# Optimum damping for the fastest settling of a two-pole amplifier

## Premises and conventions

The amplifier is linear and time-invariant. Its closed loop has two poles and no zero, with natural frequency $\omega_n>0$ and damping ratio $\zeta>0$. It is at rest until a step reaches its input at $t=0$. Time is measured as $\tau=\omega_n t$, and a prime denotes $d/d\tau$. Each angular frequency $\omega$ has the ordinary frequency $f=\omega/2\pi$.

The relative error $x(\tau)$ is the final output minus the present output, divided by the full output step. Thus $x=1$ at the start, and $x<0$ means overshoot. The tolerance $\varepsilon$ lies between 0 and 1, and

$$L=\ln(1/\varepsilon).$$

The band is the closed interval $|x|\le\varepsilon$, so a response that touches its edge counts as inside. The settling time $\tau_s$ is the smallest time such that $|x(\tau)|\le\varepsilon$ for all $\tau\ge\tau_s$. In physical units it is $t_s=\tau_s/\omega_n$. At fixed $\omega_n$, minimising $t_s$ is therefore the same as minimising $\tau_s$.

## Problem 1. The closed loop

An amplifier with gain $A(s)$ has a constant feedback factor $\beta$. Its loop gain is that of an integrator with one further pole,

$$G(s)=\beta A(s)=\frac{\omega_u}{s\,(1+s/\omega_2)},$$

where $s$ is the Laplace variable. Express $\omega_n$ and $\zeta$ through $\omega_u$ and $\omega_2$, and find the differential equation of the error.

**Solution.** The closed-loop gain is $A/(1+\beta A)=H/\beta$, with

$$H(s)=\frac{G}{1+G}=\frac{\omega_u\omega_2}{s^2+\omega_2 s+\omega_u\omega_2}.$$

The natural frequency and the damping ratio are defined by writing the denominator as $s^2+2\zeta\omega_n s+\omega_n^2$. Comparing coefficients gives

$$\omega_n=\sqrt{\omega_u\omega_2},\qquad \zeta=\frac12\sqrt{\frac{\omega_2}{\omega_u}},\qquad \omega_u=\frac{\omega_n}{2\zeta},\qquad \omega_2=2\zeta\omega_n. \tag{1}$$

Varying $\zeta$ at fixed $\omega_n$ thus means varying the ratio $\omega_2/\omega_u$ at a fixed product $\omega_u\omega_2$.

Since $H(0)=1$, the output divided by its final value, $y=1-x$, obeys $y''+2\zeta y'+y=1$ after the step. The numerator of $H$ is a constant, so $y$ and $y'$ both start from zero. Hence

$$x''+2\zeta x'+x=0,\qquad x(0)=1,\qquad x'(0)=0. \tag{2}$$

## Problem 2. The error and its extrema

Solve (2). For $\zeta<1$, find the times and heights of the extrema, and show that each swing is a scaled copy of the one before.

**Solution.** For $\zeta<1$ define $w$ and an angle $\varphi$ between 0 and $\pi/2$ by

$$w=\sqrt{1-\zeta^2}=\sin\varphi,\qquad \zeta=\cos\varphi.$$

The characteristic roots are $-\zeta\pm iw$. The solution with the given initial values, and its negative slope $h=-x'$, are

$$x(\tau)=e^{-\zeta\tau}\,\frac{\sin(w\tau+\varphi)}{w},\qquad h(\tau)=e^{-\zeta\tau}\,\frac{\sin w\tau}{w}. \tag{3}$$

The function $h$ obeys the same differential equation as $x$, with $h(0)=0$ and $h'(0)=1$. It is therefore the impulse response of the loop in the time $\tau$.

The extrema of $x$ are the zeros of $h$. They lie at $\tau=kP$, with $k=0,1,2,\dots$ and the half period $P=\pi/w$. Advancing $\tau$ by $P$ reverses the sine and multiplies the exponential by $e^{-\delta}$, where $\delta=\pi\zeta/w$ is the decrement per half period:

$$x(\tau+P)=-e^{-\delta}x(\tau),\qquad x(kP)=(-1)^k e^{-k\delta}. \tag{4}$$

The first overshoot has the height $e^{-\delta}$. From $w^2+\zeta^2=1$ follow

$$P=\sqrt{\pi^2+\delta^2},\qquad \zeta=\frac{\delta}{\sqrt{\pi^2+\delta^2}},\qquad \tan\varphi=\frac{\pi}{\delta}. \tag{5}$$

As $\zeta$ rises from 0 to 1, the decrement rises strictly from 0 to infinity.

At critical damping, $\zeta=1$, the solution is $x=(1+\tau)e^{-\tau}$, with $h=\tau e^{-\tau}$. For $\zeta>1$ the negative slope is $h=e^{-\zeta\tau}\sinh(v\tau)/v$, with $v=\sqrt{\zeta^2-1}$. In both cases $h>0$ for all $\tau>0$, and the error falls from 1 towards 0 without changing sign. We set $P=\delta=\infty$ for $\zeta\ge1$. With this convention $h$ is positive on $0<\tau<P$ for every $\zeta$, and we call this interval the first descent.

## Problem 3. More damping delays the first descent

For $r>0$, let $T(\zeta,r)$ be the first time at which $x=e^{-r}$. Prove that $T$ increases strictly with $\zeta$.

**Solution.** During the first descent $x$ falls strictly and passes once through every value between 1 and 0. Hence $0<T<P$ and $h(T)>0$.

The solution of (2) depends smoothly on the coefficient $\zeta$. Put $u=\partial x/\partial\zeta$ and differentiate (2) with respect to $\zeta$:

$$u''+2\zeta u'+u=-2x'=2h,\qquad u(0)=u'(0)=0.$$

This is the equation of the same loop, started from rest and driven by $2h$. Its solution is the convolution of the drive with the impulse response,

$$u(\tau)=2\int_0^\tau h(\tau-\eta)\,h(\eta)\,d\eta.$$

For $0<\tau<P$ both factors are positive inside the range of integration, so $u>0$. Differentiating the condition $x(T)=e^{-r}$ at fixed $r$ gives $u(T)-h(T)\,\partial T/\partial\zeta=0$. Therefore

$$\frac{\partial T}{\partial\zeta}=\frac{u(T)}{h(T)}>0, \tag{6}$$

which proves the claim for all $\zeta>0$.

For $\zeta<1$, inserting (3) into the convolution gives

$$u(\tau)=e^{-\zeta\tau}\,\frac{\sin w\tau-w\tau\cos w\tau}{w^3},\qquad \frac{u}{h}=\frac{1-w\tau\cot w\tau}{w^2}. \tag{7}$$

Direct differentiation of (3) with respect to $\zeta$ yields the same $u$. Thus (7), like (4), also holds when the formulas (3) are continued to negative $\tau$.

## Problem 4. The best damping without a return from the band

Find the range of $\zeta$ in which the response stays in the band once it has entered. Which value in this range settles first?

**Solution.** By (4), the first overshoot is the largest of the extrema that follow the start. It lies in the band when $e^{-\delta}\le\varepsilon$, that is, when $\delta\ge L$. By (5) this condition is $\zeta\ge\zeta_*$, where

$$\zeta_*=\frac{L}{\sqrt{\pi^2+L^2}}. \tag{8}$$

The range includes all $\zeta\ge1$, for which there is no overshoot.

In this range the error exceeds $\varepsilon$ before the time $T(\zeta,L)$ and remains in the band afterwards. Hence

$$\tau_s=T(\zeta,L)\qquad\text{for }\zeta\ge\zeta_*.$$

By (6) this time is least at the lower end of the range, $\zeta=\zeta_*$, where the first overshoot equals $\varepsilon$. We denote the least time by $\theta(L)=T(\zeta_*,L)$. It is the single root between 0 and $P_*$ of

$$e^{-\zeta_*\theta}\sin(w_*\theta+\varphi_*)=\varepsilon\,w_*, \tag{9}$$

in which

$$P_*=\sqrt{\pi^2+L^2},\qquad w_*=\frac{\pi}{P_*},\qquad \varphi_*=\arctan\frac{\pi}{L}.$$

The argument holds for any positive number $r$ in place of $L$. It thereby defines a function $\theta(r)$ and gives the inequality

$$T(\zeta,r)\ge\theta(r)\qquad\text{whenever }\delta\ge r. \tag{10}$$

## Problem 5. Settling with less damping

Find $\tau_s$ for $\zeta<\zeta_*$. Show that the settling time is discontinuous at $\zeta_*$.

**Solution.** Now $\delta<L$, so there is one integer $n\ge1$ with

$$n\delta<L\le(n+1)\delta.$$

By (4), extremum number $n$ lies outside the band and all later extrema lie inside. The response enters the band for the last time on the swing that begins at $\tau=nP$.

Applying (4) $n$ times shows that, a time $\eta$ after this extremum, $|x|=e^{-n\delta}|x(\eta)|$. The edge of the band is reached when $x(\eta)=e^{-(L-n\delta)}$, which is the condition that defines $T$. Therefore

$$\tau_s=nP+T(\zeta,r),\qquad r=L-n\delta,\qquad 0<r\le\delta. \tag{11}$$

Let $\zeta$ approach $\zeta_*$ from below. Then $n=1$, $P\to P_*$ and $r\to0$. By (6), $T(\zeta,r)<T(1,r)$, and the right side tends to zero with $r$. So $\tau_s\to P_*$, whereas the value at $\zeta_*$ itself is $\theta(L)<P_*$. The settling time jumps by

$$\sigma=P_*-\theta(L)$$

as soon as the first overshoot exceeds the tolerance. This jump equals the time that the response with $\zeta=\zeta_*$ takes to cross the band from its upper edge to its lower edge.

## Problem 6. Bounds on the jump

Each angle $\varphi$ between 0 and $\pi/2$ fixes $\zeta$, $w$, $P$ and $\delta$, and is the angle $\varphi_*$ of the tolerance $e^{-\delta}$. Regard the jump as a function of this angle, $\sigma(\varphi)=P-\theta(\delta)$.

(a) Show that

$$1<\frac{\varphi}{\sin\varphi}<\sigma(\varphi)<\frac{2\varphi}{\sin\varphi}. \tag{12}$$

(b) Find $d\sigma/d\varphi$.

(c) Show that, for $0<\varphi_1<\varphi_2<\pi/2$,

$$\sigma(\varphi_2)-\sigma(\varphi_1)<\pi\tan\frac{\varphi_2}{2}. \tag{13}$$

**Solution.** (a) By definition $x(P-\sigma)=e^{-\delta}$. With (4) this becomes $x(-\sigma)=-1$, or

$$F(\sigma)\equiv e^{\zeta\sigma}\,\frac{\sin(w\sigma-\varphi)}{w}=1.$$

The derivative of $F$ is $e^{\zeta\sigma}\sin(w\sigma)/w$, which is positive for $0<\sigma<P$. Both $\varphi/w$ and $2\varphi/w$ lie in this interval, and

$$F(\varphi/w)=0,\qquad F(2\varphi/w)=e^{2\zeta\varphi/w}>1.$$

The root lies between these two points. Together with $w=\sin\varphi<\varphi$, this proves (12).

(b) Differentiating $x(-\sigma)=-1$ with respect to $\zeta$ gives $u(-\sigma)+h(-\sigma)\,d\sigma/d\zeta=0$. The ratio $u/h$ in (7) is even in $\tau$, and $d\zeta/d\varphi=-w$. Hence

$$\frac{d\sigma}{d\varphi}=\frac{1-w\sigma\cot w\sigma}{\sin\varphi}.$$

(c) First let $\varphi_2\le\pi/4$. For every $\varphi\le\varphi_2$, (12) gives $0<w\sigma<2\varphi\le\pi/2$. Since a positive angle exceeds its sine,

$$w\sigma\cot w\sigma>\cos w\sigma>\cos2\varphi.$$

Part (b) then gives

$$\frac{d\sigma}{d\varphi}<\frac{1-\cos2\varphi}{\sin\varphi}=2\sin\varphi\le\sqrt2.$$

Integrating from $\varphi_1$ to $\varphi_2$, and using $\sqrt2<\pi/2$ and $\tan(\varphi_2/2)>\varphi_2/2$, we obtain

$$\sigma(\varphi_2)-\sigma(\varphi_1)<\sqrt2\,\varphi_2<\frac{\pi}{2}\varphi_2<\pi\tan\frac{\varphi_2}{2}.$$

Next let $\varphi_2>\pi/4$. By (12) the left side of (13) is less than $2\varphi_2/\sin\varphi_2-1$. Because $\tan(\varphi/2)=(1-\cos\varphi)/\sin\varphi$, it is enough to show that

$$g(\varphi)=\pi(1-\cos\varphi)+\sin\varphi-2\varphi$$

is positive between $\pi/4$ and $\pi/2$. At the lower end, $g(\pi/4)=\pi/2-(\pi-1)/\sqrt2$, which equals 0.0565 and is positive. Throughout the interval,

$$\frac{dg}{d\varphi}=\pi\sin\varphi+\cos\varphi-2>\frac{\pi}{\sqrt2}-2>0.$$

So $g$ stays positive, and (13) holds in both cases.

## Problem 7. The optimum over all damping ratios

Prove that every $\zeta<\zeta_*$ settles later than $\zeta_*$, and state the complete result.

**Solution.** For $a>0$ define

$$D(a)=\sqrt{\pi^2+a^2}-a,\qquad \varphi_a=\arctan\frac{\pi}{a}.$$

The derivative of $D$ is $a/\sqrt{\pi^2+a^2}-1<0$, so $D$ decreases strictly. Since $a=\pi\cot\varphi_a$ and $\sqrt{\pi^2+a^2}=\pi/\sin\varphi_a$,

$$D(a)=\pi\tan\frac{\varphi_a}{2}.$$

In this notation the definition of the jump reads

$$\theta(a)=a+D(a)-\sigma(\varphi_a). \tag{14}$$

Take $\zeta<\zeta_*$ and put $a=n\delta$ in (11), so that $L=a+r$ with $a$ and $r$ both positive. By (5), the first term of (11) obeys

$$nP=\sqrt{n^2\pi^2+a^2}\ge a+D(a).$$

Since $r\le\delta$, (10) and (14) bound the second term:

$$T(\zeta,r)\ge r+D(r)-\sigma(\varphi_r).$$

Add these two inequalities and subtract (14) written for $L$. The terms $a+r$ and $L$ cancel, leaving

$$\tau_s-\theta(L)\ge\big[D(a)-D(L)\big]+\big[D(r)-\sigma(\varphi_r)+\sigma(\varphi_L)\big].$$

The first bracket is positive because $a<L$. The second is positive by (13), with $\varphi_1=\varphi_L$ and $\varphi_2=\varphi_r$; these angles are in the required order because $r<L$. Hence $\tau_s>\theta(L)$ for every $\zeta<\zeta_*$. Problem 4 gave the same inequality for every $\zeta>\zeta_*$.

**Result.** Let a linear two-pole closed loop without a zero be stepped from rest, with its natural frequency fixed. For every tolerance $0<\varepsilon<1$, the time to settle within $|x|\le\varepsilon$ is least when the first overshoot equals $\varepsilon$:

$$\boxed{\;\zeta_*=\frac{L}{\sqrt{\pi^2+L^2}},\qquad L=\ln\frac1\varepsilon,\qquad t_{s,\min}=\frac{\theta(L)}{\omega_n}\;}$$

Here $\theta(L)$ is the root of (9). By (1), the optimum requires the ratio

$$\frac{\omega_2}{\omega_u}=4\zeta_*^2=\frac{4L^2}{\pi^2+L^2}.$$

## Problem 8. Settling to 1 percent

Evaluate the optimum for $\varepsilon$ = 0.01. Tabulate the settling time on both sides of it, and find the effect of a small error in $\zeta$ in each direction.

**Solution.** The tolerance gives $L$ = 4.605, and (8) gives $\zeta_*$ = 0.8261. The constants of (9) are $w_*$ = 0.5635, $\varphi_*$ = 0.5987 rad and $P_*$ = 5.575. Its root is $\theta$ = 4.192.

In the table, $n$ counts the extrema after the start that lie outside the band. Rows with $n\ge1$ follow from (11), and rows with $n=0$ from $\tau_s=T(\zeta,L)$. The last row solves $(1+\tau_s)e^{-\tau_s}=\varepsilon$.

| $\zeta$ | First overshoot (%) | $n$ | $\tau_s$ | $\tau_s/\theta$ |
|---|---|---|---|---|
| 0.5 | 16.3 | 2 | 8.78 | 2.09 |
| 0.6 | 9.48 | 1 | 6.26 | 1.49 |
| 0.7 | 4.60 | 1 | 6.57 | 1.57 |
| 0.8 | 1.52 | 1 | 6.35 | 1.52 |
| $\zeta_*$ = 0.826 | 1 | 0 | 4.19 | 1 |
| 0.9 | 0.152 | 0 | 5.13 | 1.22 |
| 1 | 0 | 0 | 6.64 | 1.58 |

At equal natural frequency, the optimum takes 36.9 percent less time than critical damping.

Just above $\zeta_*$ the settling time rises continuously. By (6) and (7) its slope is

$$\frac{\partial\tau_s}{\partial\zeta}=\frac{1-w_*\theta\cot w_*\theta}{w_*^2},$$

which equals 10.7. Just below $\zeta_*$ the settling time jumps to $P_*$. The jump is $\sigma$ = 1.38, or 33.0 percent of the optimum time.

Compared with critical damping, which needs $\tau_s$ = 6.64, the optimum settles at $\theta$ = 4.19, the lowest point in the plot of $\tau_s$ against $\zeta$ for $\varepsilon$ = 0.01. To the right of $\zeta_*$ the curve rises continuously towards the critically damped value. To the left it jumps upwards each time one more extremum leaves the band, at $\delta=L$, $L/2$, $L/3$ and so on.

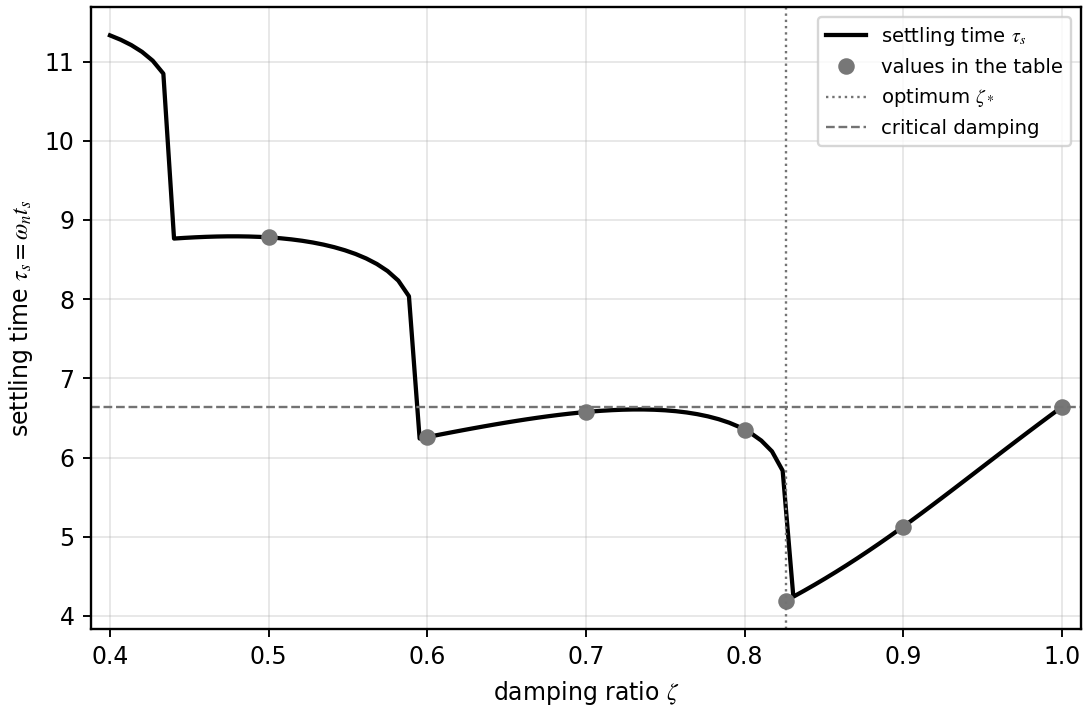

## Problem 9. A sample-and-hold amplifier at 1 GS/s

A sample-and-hold amplifier takes samples at the rate $f_s$ = 1 GS/s and must settle to 1 percent. Model it by the loop of Problem 1, with each step starting from rest and

$$A(s)=\frac{g_m}{sC\,(1+s/\omega_2)},$$

where $g_m$ is the input transconductance and $C$ the load capacitance. The assumed parameters of the model are:

- a settling window $t_w$ equal to the fraction 0.5 of the sample period, the rest of the period being kept for reading the output;
- a feedback factor $\beta$ = 0.5;
- a load $C$ = 1 pF;
- an output step $\Delta V$ = 0.5 V.

(a) Find the least natural frequency that gives $t_s\le t_w$, and the corresponding $f_u$, $f_2$ and $g_m$.

(b) Find the phase margin.

(c) Find the height and time of the first overshoot, and the current up to which the transconductor must be linear.

(d) Compare with a critically damped design for the same window.

**Solution.** (a) The window is $t_w$ = 500 ps. The requirement $\tau_s/\omega_n\le t_w$ means $\omega_n\ge\tau_s/t_w$. By Problem 7 the right side is least at $\zeta_*$, so

$$\omega_n=\frac{\theta}{t_w}.$$

This gives $f_n$ = 1.33 GHz. From (1), $f_u$ = 0.808 GHz and $f_2$ = 2.20 GHz, in the ratio $f_2/f_u$ = 2.73.

Comparing $\beta A$ with the loop gain of Problem 1 shows that $\omega_u=\beta g_m/C$. Hence

$$g_m=\frac{C\,\theta}{2\zeta_*\beta\,t_w},$$

and the model needs $g_m$ = 10.1 mS.

(b) The phase margin is $\pi$ plus the phase of $G$ at the frequency $\omega_c$ where $|G(i\omega_c)|=1$. With $\Omega=\omega_c/\omega_n$ and (1), this condition becomes $\Omega^4+4\zeta^2\Omega^2-1=0$. Its positive root is

$$\Omega=\sqrt{\sqrt{1+4\zeta^4}-2\zeta^2}.$$

The phase of $G$ there is $-\pi/2-\arctan(\Omega/2\zeta)$, so the margin is $\arctan(2\zeta/\Omega)$. At $\zeta_*$ the crossover is at $f_c$ = 0.763 GHz, and the phase margin is 70.9 degrees.

(c) The output enters the band at the end of the window. It touches the opposite edge at $t=P_*/\omega_n$ = 665 ps, within the reading interval, with an overshoot of $\varepsilon\,\Delta V$ = 5.0 mV.

The voltage at the input of the transconductor is $\beta\,\Delta V\,x$. By (4), $|x|$ is largest at the start, where it equals 1. The premise of linearity therefore requires the transconductor to be linear up to the current $g_m\beta\,\Delta V$ = 2.54 mA.

(d) At $\zeta=1$ the table gives $\tau_s$ = 6.64. The same window then requires $f_n$ = 2.11 GHz, $f_2$ = 4.23 GHz and $g_m$ = 13.3 mS. Compared with the optimum, the critically damped model needs 30.8 percent more transconductance and a second pole that is higher by 91.7 percent.

## Problem 10. The same amplifier with a spread in damping

Assume that the damping ratio of the amplifier in Problem 9 can lie anywhere between $(1-q)\zeta_0$ and $(1+q)\zeta_0$, with nominal value $\zeta_0$ and $q$ = 0.05, while $\omega_n$ keeps its design value.

(a) Does the design of Problem 9, with $\zeta_0=\zeta_*$, meet the window over this interval?

(b) Among the nominal values that keep the first overshoot within the tolerance over the whole interval, find the one with the shortest worst-case settling time. Size the amplifier for it.

**Solution.** (a) At the lower end of the interval, $\zeta$ = 0.785 and the first overshoot is 1.87 percent, which is outside the band. Equation (11) with $n=1$ gives $\tau_s$ = 6.48. At the natural frequency of Problem 9 this is $t_s$ = 773 ps, so the design misses the window of 500 ps.

(b) By Problem 4, the overshoot stays within the tolerance over the whole interval when $(1-q)\zeta_0\ge\zeta_*$. By (6), the worst case is then the upper end of the interval, and its settling time increases with $\zeta_0$. The best choice puts the lower end at the optimum:

$$\zeta_0=\frac{\zeta_*}{1-q},\qquad \zeta_{\max}=\frac{1+q}{1-q}\,\zeta_*.$$

The values are $\zeta_0$ = 0.870 and $\zeta_{\max}$ = 0.913, and the worst-case settling time is $T(\zeta_{\max},L)$ = 5.32. Meeting the window requires $\omega_n=T(\zeta_{\max},L)/t_w$, or $f_n$ = 1.69 GHz. This is 26.9 percent above the least value found in Problem 9.

From (1) at $\zeta_0$, the nominal design has $f_u$ = 0.974 GHz, $f_2$ = 2.94 GHz and $g_m$ = 12.2 mS. Over the assumed spread, this model amplifier settles to 1 percent in a time between 394 ps and 500 ps, and so meets its window at 1 GS/s.